\paragraph{Why a trace appears.}
Use atomic units. Take one determinant of orthonormal orbitals $\psi_i=\sum_m C_{mi}\chi_m$ with occupations $\nu_i$ (2 for a closed shell), and a spin-free operator $\hat O=\sum_k\hat o(k)$. Define $O_{mn}=\langle\chi_m|\hat o|\chi_n\rangle$ and $P_{nm}=\sum_i\nu_iC_{ni}C_{mi}^*$. The Slater--Condon rules give
\begin{equation}\label{eq:trace}
\langle\hat O\rangle=\sum_i\nu_i\langle\psi_i|\hat o|\psi_i\rangle
=\sum_{mn}P_{nm}O_{mn}=\mathrm{Tr}(PO).
\end{equation}
Neither an orthogonal basis nor self-consistency was used. With $\hat o=1$, the electron number is $\mathrm{Tr}(PS)$, where $S_{mn}=\langle\chi_m|\chi_n\rangle$.

\paragraph{Where the origin enters.}
For point charges $Z_A$ fixed at $\mathbf R_A$, the dipole moment, directed from negative to positive charge, is
\begin{equation}\label{eq:dipole}
\boldsymbol\mu=-\sum_{mn}P_{nm}\langle\chi_m|\mathbf r|\chi_n\rangle+\sum_AZ_A\mathbf R_A .
\end{equation}
Moving the origin to $\mathbf d$ leaves $P$ unchanged, subtracts $\mathbf d$ from each $\mathbf R_A$, and subtracts $\mathbf d\,S_{mn}$ from each position integral. Hence
\begin{equation}\label{eq:shift}
\boldsymbol\mu'=\boldsymbol\mu-Q\,\mathbf d,\qquad Q=\sum_AZ_A-\mathrm{Tr}(PS).
\end{equation}

\paragraph{A three-function model of H$_2$O.}
Merge the oxygen nucleus and eight electrons into a point core with $Z_0=0$ at the origin. Put protons at $(0,\pm b\sin(\theta/2),h)$, with bond length $b$, bond angle $\theta$ and $h=b\cos(\theta/2)$. Give each centre one function $\chi_m=(2a/\pi)^{3/4}e^{-a|\mathbf r-\mathbf R_m|^2}$. Completing the square shows that $\chi_m\chi_n$ is $S_{mn}$ times a Gaussian of unit integral centred at the midpoint, so
\begin{equation}\label{eq:midpoint}
S_{mn}=e^{-a|\mathbf R_m-\mathbf R_n|^2/2},\qquad
\langle\chi_m|\mathbf r|\chi_n\rangle=S_{mn}\frac{\mathbf R_m+\mathbf R_n}{2}.
\end{equation}
The O--H overlap is $s=e^{-ab^2/2}$ and the H--H overlap is $t=e^{-2ab^2\sin^2(\theta/2)}$. Place $\nu$ electrons in the normalised orbital
\begin{equation}
\psi=\frac{\chi_0+\lambda(\chi_1+\chi_2)}{\sqrt D},\qquad
D=1+4\lambda s+2\lambda^2(1+t),
\end{equation}
with real $\lambda$. The neutral molecule has $\nu=2$.

\paragraph{The dipole without matrices.}
Reflection symmetry gives $\mu_x=\mu_y=0$. The density $\psi^2$ consists of Gaussians at heights $0$, $h/2$ and $h$, with total weights $1/D$, $4\lambda s/D$ and $2\lambda^2(1+t)/D$. Adding their moments to those of the protons yields
\begin{equation}\label{eq:model}
\mu_z=2h-\frac{2\nu h}{D}\left[\lambda s+\lambda^2(1+t)\right]
=h\left[2-\nu+\frac{\nu(1+2\lambda s)}{D}\right].
\end{equation}

\paragraph{The same dipole as a trace.}
In the order $\chi_0,\chi_1,\chi_2$, the density, overlap and position matrices are
\begin{equation}
P=\frac{\nu}{D}\begin{pmatrix}1&\lambda&\lambda\\ \lambda&\lambda^2&\lambda^2\\ \lambda&\lambda^2&\lambda^2\end{pmatrix},\quad
S=\begin{pmatrix}1&s&s\\ s&1&t\\ s&t&1\end{pmatrix},\quad
\mathsf z=h\begin{pmatrix}0&s/2&s/2\\ s/2&1&t\\ s/2&t&1\end{pmatrix}.
\end{equation}
Multiplication gives $\mathrm{Tr}(PS)=\nu$ and $\mathrm{Tr}(P\mathsf z)=2\nu h[\lambda s+\lambda^2(1+t)]/D$, so \eqref{eq:dipole} reproduces \eqref{eq:model}. Moving the origin by $d$ along $z$ lowers every height by $d$ and changes $\mu_z$ by $-2d+\nu d$. This is \eqref{eq:shift} with $Q=2-\nu$.

\paragraph{Numbers.}
Take $\theta=104.5^\circ$ and the assumed model parameters $b=1.8$ bohr, $a=0.4$ bohr$^{-2}$ and $\lambda=0.8$. Then $h=1.102$ bohr, $s=0.523$, $t=0.198$ and $D=4.207$. The neutral model has $\mu_z=0.962$ atomic units, or 2.45 debye, about any origin. Its $\mathrm{Tr}\,P=1.08$ differs from the electron number 2 because it omits the overlap terms. For the cation with the same orbital, $\nu=1$ and $Q=1$: a shift $d=0.5$ bohr takes $\mu_z$ from 1.583 to 1.083 atomic units.

The dipole falls as $\lambda$ grows and electrons move onto the hydrogens: with the origin at the oxygen it starts from $2h$ and tends to $0$ for the neutral molecule and to $h$ for the cation. The curves follow \eqref{eq:model} at fixed $\theta=104.5^\circ$, $b=1.8$ bohr and $a=0.4$ bohr$^{-2}$. Moving the origin by $d=0.5$ bohr leaves the neutral curve unchanged and lowers the cation's curve by the same amount $Qd$ at every $\lambda$.

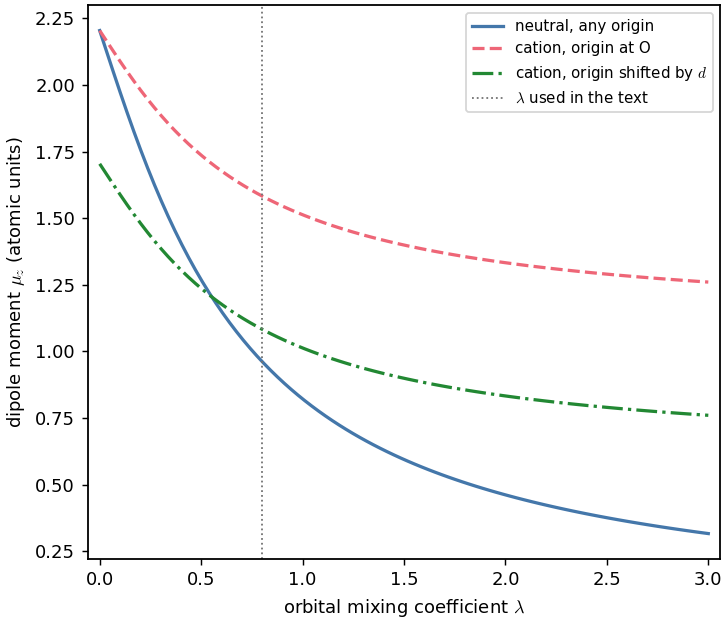

\paragraph{Why point charges suffice here.}
For real symmetric $P$, the midpoint formula \eqref{eq:midpoint} turns \eqref{eq:dipole} into
\begin{equation}
\boldsymbol\mu=\sum_Aq_A\mathbf R_A,\qquad q_A=Z_A-(PS)_{AA},
\end{equation}
where the $q_A$ are the Mulliken charges. This step rests on the basis of one $s$ Gaussian per centre with equal exponents. In the neutral model each hydrogen carries $q_{\mathrm H}=0.437$, and $\mu_z=2q_{\mathrm H}h$.